# Sticking and hydrogen desorption parameters from disilane growth rates

## Problem

Silicon grows from disilane, Si₂H₆, at 500 °C ($T$ = 773.15 K). The surface is in a steady state and obeys the following model.

1. The gas is ideal and has the temperature of the surface. At disilane partial pressure $p$ at the surface, the incident flux is $J=p/\sqrt{2\pi Mk_BT}$, with $M$ = 62 amu.
2. There are $N_s$ equivalent sites per unit area, of which a randomly distributed fraction $\theta$ carries hydrogen. Adsorption needs two vacant sites and proceeds at the rate $sJ(1-\theta)^2$, where $s=s_0e^{-E_s/k_BT}$ is the sticking probability of disilane on the bare surface.
3. Each adsorbed molecule adds two Si atoms to the film and six H atoms to the sites, through steps taken as instantaneous.
4. Hydrogen desorbs in first order, at $N_sk_d\theta$ atoms per unit area and time, with $k_d=\nu e^{-E_d/k_BT}$.
5. The parameters $s_0$, $E_s$, $\nu$ and $E_d$ are constants. The site density has the assumed value $N_s$ = 7 × 10¹⁴ cm⁻², and the film has the assumed atomic density $n$ = 5 × 10²² cm⁻³.

For the growth rate $R$, define the reaction order and the apparent activation energy by

$$m=\left(\frac{\partial\ln R}{\partial\ln p}\right)_T,\qquad E_{\rm app}=k_BT^2\left(\frac{\partial\ln R}{\partial T}\right)_p .$$

The data below were made for this exercise, so the inferred parameters belong to the model.

| Row $i$ | $p_i$ (Pa) | $R_i$ (Å/s) | $E_i=E_{\rm app}$ (eV) |
|---|---|---|---|
| 1 | 0.0005 | 0.0335 | 0.70 |
| 2 | 0.05 | 0.151 | 1.82 |
| 3 | 0.005 | 0.102 | 1.47 |

Each rate has a relative standard error $\sigma_R$ = 2 %, and each energy a standard error $\sigma_E$ = 0.02 eV. These errors are independent; $p$ and $T$ are taken as free of error.

(a) Derive $m$ and $E_{\rm app}$ as functions of $\theta$. (b) Infer $s$ and $k_d$ from rows 1 and 2. (c) Infer $E_s$, $E_d$ and the prefactors. (d) Propagate the errors to first order. (e) Test the model against row 3.

## Solution

### (a) Order and activation energy

The hydrogen balance and the silicon balance are

$$6sJ(1-\theta)^2=N_sk_d\theta,\qquad nR=2sJ(1-\theta)^2 .$$

Together they give

$$R=ap(1-\theta)^2=R_\infty\theta,\qquad a=\frac{2s}{n\sqrt{2\pi Mk_BT}},\qquad R_\infty=\frac{N_sk_d}{3n}. \tag{1}$$

The factor 3 is the number of H atoms that must desorb per Si atom deposited. The logarithmic differentials of the two forms of $R$ are

$$d\ln R=d\ln(ap)-\frac{2\theta}{1-\theta}\,d\ln\theta,\qquad d\ln R=d\ln R_\infty+d\ln\theta .$$

Eliminating $d\ln\theta$ yields

$$d\ln R=m\,d\ln(ap)+(1-m)\,d\ln R_\infty,\qquad m=\frac{1-\theta}{1+\theta}. \tag{2}$$

At fixed $T$ both $a$ and $R_\infty$ are constant, so this $m$ is the reaction order. At fixed $p$ we have $a\propto T^{-1/2}e^{-E_s/k_BT}$ and $R_\infty\propto e^{-E_d/k_BT}$, so

$$E_{\rm app}=mE_*+(1-m)E_d,\qquad E_*=E_s-\tfrac12k_BT. \tag{3}$$

Thus $E_{\rm app}$ is linear in $m$, running from $E_*$ on the bare surface ($m=1$) to $E_d$ on the saturated one ($m=0$). Dropping the temperature dependence of the flux would replace $E_*$ by $E_s$; we keep the term $\tfrac12k_BT$ = 0.033 eV.

### (b) Coverages and rate constants

By (1), $\sqrt{R/p}=\sqrt a\,(1-R/R_\infty)$. Dividing this relation for row 2 by that for row 1 removes $a$:

$$\rho\equiv\sqrt{\frac{R_2p_1}{R_1p_2}}=\frac{R_\infty-R_2}{R_\infty-R_1},\qquad R_\infty=\frac{R_2-\rho R_1}{1-\rho}.$$

Since $R_\infty-R_2=\rho(R_2-R_1)/(1-\rho)$, the coverages $\theta_i=R_i/R_\infty$ lie between 0 and 1 if $1<R_2/R_1<p_2/p_1$. The data meet this condition and give $\rho$ = 0.212 and $R_\infty$ = 0.183 Å/s.

| Row | $\theta_i$ | $m_i$ |
|---|---|---|
| 1 | 0.183 | 0.690 |
| 2 | 0.827 | 0.095 |

Then $a=R_1/[p_1(1-\theta_1)^2]$ = 100 Å/(s Pa). The definitions in (1) give

- $s=\tfrac12na\sqrt{2\pi Mk_BT}$ = 0.0209,
- $k_d=3nR_\infty/N_s$ = 0.391 s⁻¹.

### (c) Energies and prefactors

Equation (3) for rows 1 and 2 is a linear system with determinant $\Delta=m_1-m_2$ = 0.595. Its solution is

$$E_*=\frac{(1-m_2)E_1-(1-m_1)E_2}{\Delta},\qquad E_d=\frac{m_1E_2-m_2E_1}{\Delta}. \tag{4}$$

Hence $E_*$ = 0.117 eV, $E_s$ = 0.150 eV and $E_d$ = 1.999 eV. The prefactors are $s_0=se^{E_s/k_BT}$ = 0.20 and $\nu=k_de^{E_d/k_BT}$ = 4.2 × 10¹² s⁻¹.

Write $D=E_d-E_*$. Reading the high-pressure value $E_2$ as the desorption energy would underestimate $E_d$ by $m_2D$ = 0.18 eV.

### (d) Propagation of errors

**Rate constants.** Let $\varepsilon_i=\delta\ln R_i$ be the errors of the rates. Since $\delta\ln a=\delta\ln s$ and $\delta\ln R_\infty=\delta\ln k_d$, equation (2) requires

$$\varepsilon_i=m_i\,\delta\ln s+(1-m_i)\,\delta\ln k_d .$$

This system has the same matrix as that in (c), so

$$\delta\ln s=\frac{(1-m_2)\varepsilon_1-(1-m_1)\varepsilon_2}{\Delta},\qquad \delta\ln k_d=\frac{m_1\varepsilon_2-m_2\varepsilon_1}{\Delta}. \tag{5}$$

Independent errors add in quadrature. Therefore $\sigma_{\ln s}=A\sigma_R$ and $\sigma_{\ln k_d}=B\sigma_R$, with

$$A=\frac{\sqrt{(1-m_1)^2+(1-m_2)^2}}{\Delta},\qquad B=\frac{\sqrt{m_1^2+m_2^2}}{\Delta}.$$

Here $A$ = 1.61 and $B$ = 1.17.

**Orders.** The orders were inferred from the rates and inherit their errors. From (5), $\delta\ln\theta_i=\varepsilon_i-\delta\ln k_d=m_i(\varepsilon_1-\varepsilon_2)/\Delta$. With $dm/d\ln\theta=-(1-m^2)/2$,

$$\delta m_i=-\frac{m_i(1-m_i^2)}{2\Delta}\,(\varepsilon_1-\varepsilon_2).$$

Both orders depend on the same difference $\varepsilon_1-\varepsilon_2$, so their errors are fully correlated and must be combined before squaring.

**Energies.** Varying (3) gives

$$m_i\,\delta E_s+(1-m_i)\,\delta E_d=\delta E_i+D\,\delta m_i .$$

Solving as in (4) and inserting $\delta m_i$ leads to

$$\delta E_s=\frac{(1-m_2)\delta E_1-(1-m_1)\delta E_2}{\Delta}+c_s(\varepsilon_1-\varepsilon_2),$$

$$\delta E_d=\frac{m_1\delta E_2-m_2\delta E_1}{\Delta}+c_d(\varepsilon_1-\varepsilon_2),$$

where one factor $\Delta$ has cancelled in each of

$$c_s=-\frac{D(1-m_1)(1-m_2)(1+m_1+m_2)}{2\Delta},\qquad c_d=-\frac{Dm_1m_2(m_1+m_2)}{2\Delta}.$$

Their values are $c_s$ = −0.79 eV and $c_d$ = −0.081 eV. The variances are

$$\sigma_{E_s}^2=A^2\sigma_E^2+2c_s^2\sigma_R^2,\qquad \sigma_{E_d}^2=B^2\sigma_E^2+2c_d^2\sigma_R^2 .$$

Because $A>B$ and $|c_s|>|c_d|$, these data fix $E_d$ more closely than $E_s$.

**Prefactors.** We have $\delta\ln s_0=\delta\ln s+\delta E_s/k_BT$ and $\delta\ln\nu=\delta\ln k_d+\delta E_d/k_BT$. Collecting the coefficient of each independent error gives

$$\sigma_{\ln s_0}^2=\left(\frac{A\sigma_E}{k_BT}\right)^2+\sigma_R^2\sum_{i=1}^2\left(\frac{c_s}{k_BT}+\frac{1-m_i}{\Delta}\right)^2,$$

$$\sigma_{\ln\nu}^2=\left(\frac{B\sigma_E}{k_BT}\right)^2+\sigma_R^2\sum_{i=1}^2\left(\frac{c_d}{k_BT}-\frac{m_i}{\Delta}\right)^2 .$$

| Parameter | Value | One standard error |
|---|---|---|
| $s$ at $T$ | 0.0209 | 3.2 % |
| $k_d$ at $T$ | 0.391 s⁻¹ | 2.3 % |
| $E_s$ | 0.150 eV | 0.039 eV |
| $E_d$ | 1.999 eV | 0.024 eV |
| $s_0$ | 0.20 | factor 1.8 |
| $\nu$ | 4.2 × 10¹² s⁻¹ | factor 1.4 |

**Calibration.** A constant factor common to all rates, or to all pressures, leaves $\rho$ and the $\theta_i$ unchanged, and with them $E_s$ and $E_d$. The assumed densities do not enter the energies either. They enter the rate constants as $s\propto n$ and $k_d\propto n/N_s$.

### (e) Test against row 3

With $x=ap/R_\infty$, equation (1) reads $x(1-\theta)^2=\theta$. Its root between 0 and 1 is

$$\theta=1-\frac{2}{1+\sqrt{1+4x}}.$$

At $p_3$ this gives $\theta_3$ = 0.552 and $m_3$ = 0.289. Equations (1) and (3) then predict $R$ = 0.101 Å/s and $E_{\rm app}$ = 1.455 eV, against the data 0.102 Å/s and 1.47 eV. Each prediction lies within one standard error of its datum. Row 3, which was not used in the inversion, is therefore consistent with the inferred parameters and with the linear relation (3) between order and apparent activation energy.

A single broad step carries $E_{\rm app}$ from $E_*$ = 0.117 eV to $E_d$ = 1.999 eV as hydrogen fills the sites, as the plot of (3) against $p$ at 500 °C shows. The curve passes through rows 1 and 2 by construction, while row 3 tests it in between. The upper limit is approached slowly, so that even row 2 lies 0.18 eV below $E_d$.

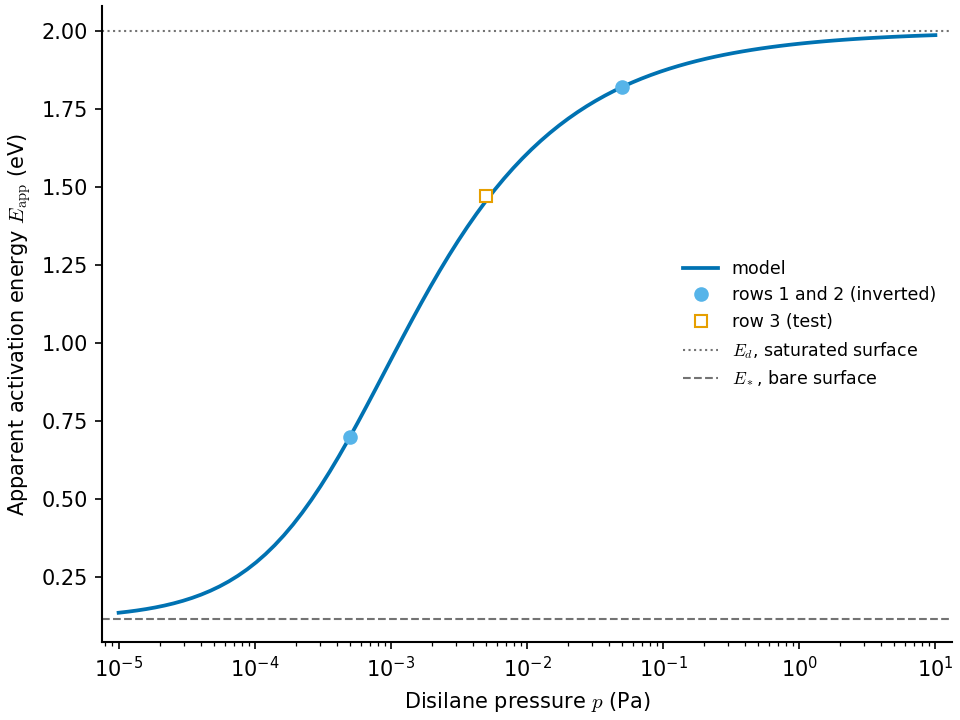

